## The trace rule and averages over midplanes

A body with uniform magnetisation $\mathbf M$ has the demagnetising field $H_i(\mathbf r)=-\sum_j N_{ij}(\mathbf r)M_j$ (SI units). Its scalar potential is that of dipoles of density $\mathbf M$, so that

$$N_{ij}(\mathbf r)=-\partial_i\partial_j G(\mathbf r),\qquad G(\mathbf r)=\frac{1}{4\pi}\int_V\frac{d^3r'}{|\mathbf r-\mathbf r'|}.$$

$G$ obeys Poisson's equation $\nabla^2G=-1$ at each interior point. Hence

$$N_{xx}(\mathbf r)+N_{yy}(\mathbf r)+N_{zz}(\mathbf r)=1 .$$

The sum is 1 at every interior point, so its average over any one set of interior points is also 1, provided that all three terms are averaged over that same set. The choice of the whole volume gives $N_x+N_y+N_z=1$ for the volume-averaged (magnetometric) factors.

The *ballistic* factor $N_i^{\rm b}$ is defined differently: it is the mean of $N_{ii}$ over the midplane perpendicular to axis $i$.

### The problem

A model permalloy nanowire has width $w=$ 100 nm along $y$ and thickness $t=$ 20 nm along $z$. It is taken as infinitely long along $x$, with a rectangular cross-section centred on the origin. Its saturation magnetisation is assumed to be $M_s=$ 8 × 10⁵ A/m. The wire is uniformly magnetised across its width, along $+y$. Find the ballistic factor $N_y^{\rm b}$ and the mean demagnetising field on the midplane $y=0$.

**Fields from angles.** Magnetisation along $y$ puts surface charge $\pm M_s$ on the faces $y=\pm w/2$. By Coulomb's law each face contributes $-M_s\Omega/4\pi$ to $H_y$, where $\Omega$ is the solid angle that the face subtends at the field point. For an infinitely long strip $\Omega=2\theta$, where $\theta$ is the angle subtended in the cross-section. Therefore

$$N_{yy}=\frac{\theta_{+y}+\theta_{-y}}{2\pi},\qquad N_{zz}=\frac{\theta_{+z}+\theta_{-z}}{2\pi}.$$

The end faces have receded to infinity and subtend no solid angle, so $N_{xx}=0$. The four angles add up to $2\pi$, which is the trace rule for the wire.

### Attempt (wrong)

*This attempt contains an error and its answer is wrong.*

**Step 1.** On the midplane $z=0$,

$$N_{zz}(y,0)=\frac1\pi\left[\arctan\frac{w-2y}{t}+\arctan\frac{w+2y}{t}\right].$$

**Step 2.** The two terms have equal means over $-w/2<y<w/2$. With $u=w/2-y$,

$$N_z^{\rm b}=\frac{2}{\pi w}\int_0^w\arctan\frac{2u}{t}\,du=\frac2\pi\arctan\frac{2w}{t}-\frac{t}{2\pi w}\ln\!\left(1+\frac{4w^2}{t^2}\right),$$

which gives $N_z^{\rm b}=$ 0.790.

**Step 3.** The wire is infinitely long, so $N_x^{\rm b}=0$. The trace rule then gives

$$N_y^{\rm b}=1-N_z^{\rm b}.$$

**Step 4.** The result is $N_y^{\rm b}=$ 0.210, and the mean field on the plane $y=0$ is $H_y=$ −1.68 × 10⁵ A/m.

### The symptom

A mean cannot exceed the largest value that enters it. On the plane $y=0$ the local factor is

$$N_{yy}(0,z)=\frac1\pi\left[\arctan\frac{t-2z}{w}+\arctan\frac{t+2z}{w}\right].$$

Both arguments are non-negative inside the wire, and their mean is $t/w$ for every $z$. Since the arctangent is concave for non-negative arguments,

$$N_{yy}(0,z)\le N_{yy}(0,0)=\frac2\pi\arctan\frac tw .$$

This bound equals 0.126. The attempt claims a mean of 0.210, which lies above it. The claimed answer is therefore impossible.

### The faulty line

Steps 1 and 2 are correct. The fault is in Step 3. There $N_z^{\rm b}$ is a mean over the plane $z=0$, whereas $N_y^{\rm b}$ is a mean over the plane $y=0$. The trace rule joins $N_{yy}$ and $N_{zz}$ at the same point, and so it joins their means over the same plane. What Step 3 in fact computes is

$$1-\langle N_{zz}\rangle_{z=0}=\langle N_{yy}\rangle_{z=0},$$

the mean of the right component over the wrong plane.

### The mended derivation

Keep to the plane $y=0$ throughout. The faces $z=\pm t/2$ give there

$$N_{zz}(0,z)=\frac1\pi\left[\arctan\frac{w}{t-2z}+\arctan\frac{w}{t+2z}\right].$$

The two terms again have equal means. With $s=t/2-z$,

$$\langle N_{zz}\rangle_{y=0}=\frac{2}{\pi t}\int_0^t\arctan\frac{w}{2s}\,ds
=\frac2\pi\arctan\frac{w}{2t}+\frac{w}{2\pi t}\ln\!\left(1+\frac{4t^2}{w^2}\right).$$

The trace rule may now be applied, because both means refer to one plane. With $\arctan a+\arctan(1/a)=\pi/2$ for $a>0$,

$$N_y^{\rm b}=1-\langle N_{zz}\rangle_{y=0}=\frac2\pi\arctan\frac{2t}{w}-\frac{w}{2\pi t}\ln\!\left(1+\frac{4t^2}{w^2}\right).$$

For the model wire $N_y^{\rm b}=$ 0.124, which respects the bound found above. The mean field on the plane $y=0$ is $H_y=-N_y^{\rm b}M_s=$ −9.93 × 10⁴ A/m.

**The volume average.** Averaging $N_{zz}$ over the whole cross-section gives

$$N_z=\frac{2}{\pi wt}\int_0^t\!\!\int_0^w\arctan\frac us\,du\,ds
=\frac2\pi\arctan\frac wt+\frac{1}{2\pi}\left[\frac wt\ln\!\left(1+\frac{t^2}{w^2}\right)-\frac tw\ln\!\left(1+\frac{w^2}{t^2}\right)\right].$$

Exchanging $w$ and $t$ gives $N_y$. The square bracket changes sign under this exchange and the two arctangents add up to $\pi/2$, so $N_y+N_z=1$.

The means for the model wire are:

| Averaged over | mean of $N_{yy}$ | mean of $N_{zz}$ | sum |
|---|---|---|---|
| plane $y=0$ | 0.124 | 0.876 | 1 |
| plane $z=0$ | 0.210 | 0.790 | 1 |
| whole volume | 0.198 | 0.802 | 1 |

Each row obeys the trace rule. The two ballistic factors stand in different rows, and their sum is 0.914.

### The size of the error

The error in the factor is the amount by which the ballistic sum falls short of 1:

$$\Delta N=(1-N_z^{\rm b})-N_y^{\rm b}=1-N_y^{\rm b}-N_z^{\rm b}.$$

In the model wire $\Delta N=$ 0.0862, so the attempt overestimates $N_y^{\rm b}$ by 69 %. The magnitude of the mean demagnetising field on the plane $y=0$ is overestimated by $M_s\Delta N=$ 6.90 × 10⁴ A/m, or $\mu_0M_s\Delta N=$ 0.0867 T. The relative error depends on the ratio $w/t$ alone; the field error is also proportional to the assumed $M_s$.

The attempt's factor lies above the upper bound over the whole range shown, while the correct factor stays below it; the gap $\Delta N$ between the two factors is widest at intermediate ratios and narrows towards both ends. The curves show $1-N_z^{\rm b}$, the bound $N_{yy}(0,0)$ and $N_y^{\rm b}$ against $w/t$, on which alone they depend. The vertical line marks the model wire, with $w/t=$ 5.

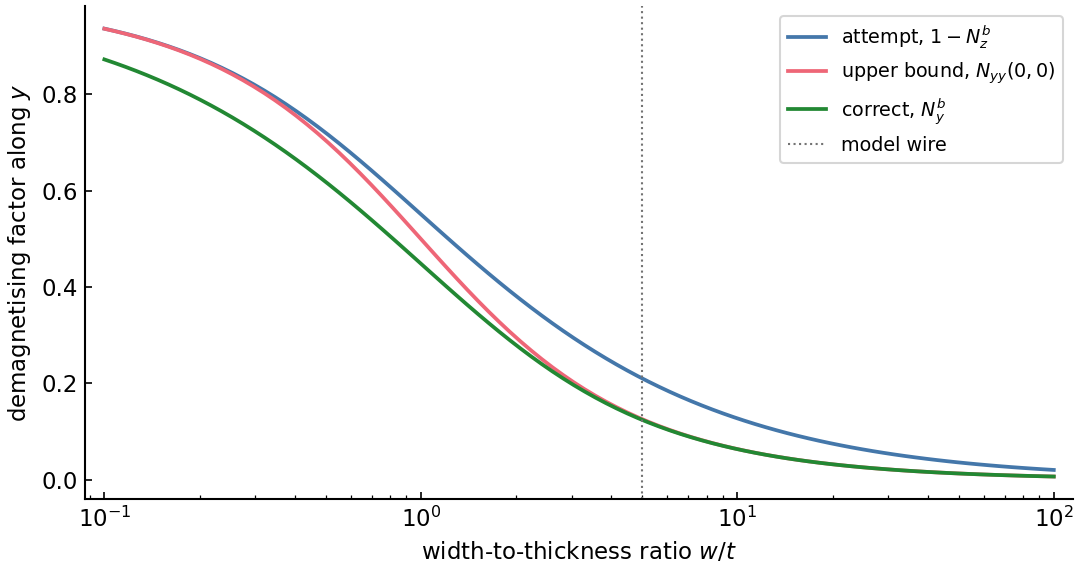

